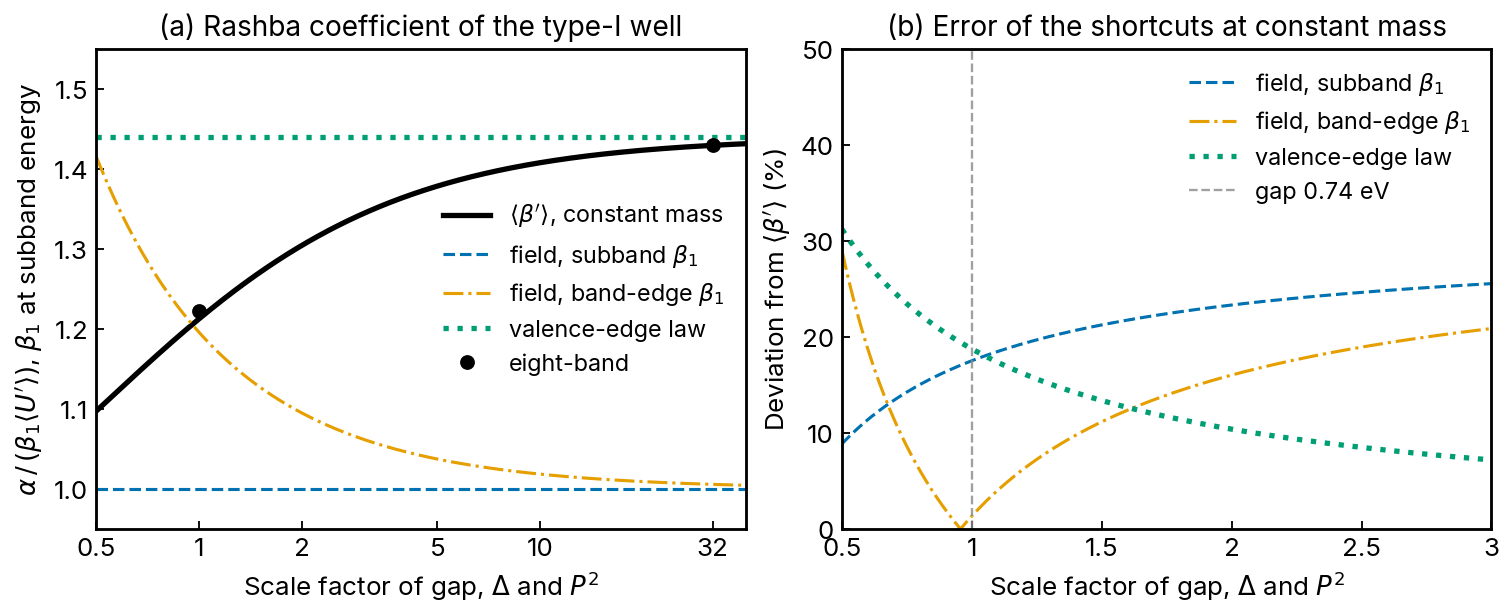

**The need.** A screening script must estimate the Rashba coefficient $\alpha$, which sets the spin splitting $2|\alpha|k$ at small in-plane wavevector $k$, for a family of gated 10 nm wells. One formula has to serve scale factors from 1.25 to 2.5, which means gaps from about 0.93 to 1.85 eV. It may deviate by at most 20% from the full average $\langle\beta'\rangle$ in the constant-mass model.

The family is a model one: gap, spin-orbit splitting $\Delta$ and squared Kane matrix element $P^2$ grow together from InGaAs-like values, while band offsets and field stay fixed.

**The options.** All three multiply the mean gradient of the electrostatic energy, $\langle U'\rangle$, by a coefficient $\beta_1$ of the well material.

- **Blue:** $\beta_1$ at the subband energy, field only.
- **Orange:** $\beta_1$ at the band edge, field only.
- **Teal:** $\beta_1$ at the subband energy, times $1-v/\Delta E_c$. This adds the interfaces, and needs the valence step $v=-0.22$ eV as well as the conduction step $\Delta E_c=0.50$ eV.

**Compare.** In panel (b), follow the lowest curve from left to right. It changes colour twice, so each option has its own territory: blue for the narrowest gaps, orange in the middle, teal for the widest.

Your range contains the second change of colour, so the best formula at one end isn't the best at the other. Judge each by its worst point between 1.25 and 2.5. Blue starts almost at the limit and climbs through it. Orange is excellent at the left end, but finishes just under the limit. Teal is worst at the left end, at about 16%, and improves from there.

**The choice: teal, with a margin of about 4 percentage points.** Orange also passes, but check how little room it has at 2.5.

The slopes have a physical reason. A wider gap makes $\beta_1$ more nearly uniform across the well and its interfaces, which is what the teal law assumes. Orange never includes the interfaces. Its dip to zero in panel (b) is the crossing in panel (a), where a $\beta_1$ that is too large happens to make up for the missing interface term.

**Use the sign.** Panel (a) shows teal above the black curve everywhere in your range. Its excess runs from about 16% down to 9%, so divide every teal estimate by 1.12. The ends become $1.16/1.12\approx1.04$ and $1.09/1.12\approx0.97$: the deviation falls to about 4%, and the margin grows to about 16 points.

These margins are against the model. For the real InGaAs/InAlAs pair, at scale factor 1, uncertain material parameters alone leave $\alpha$ open by some 30%.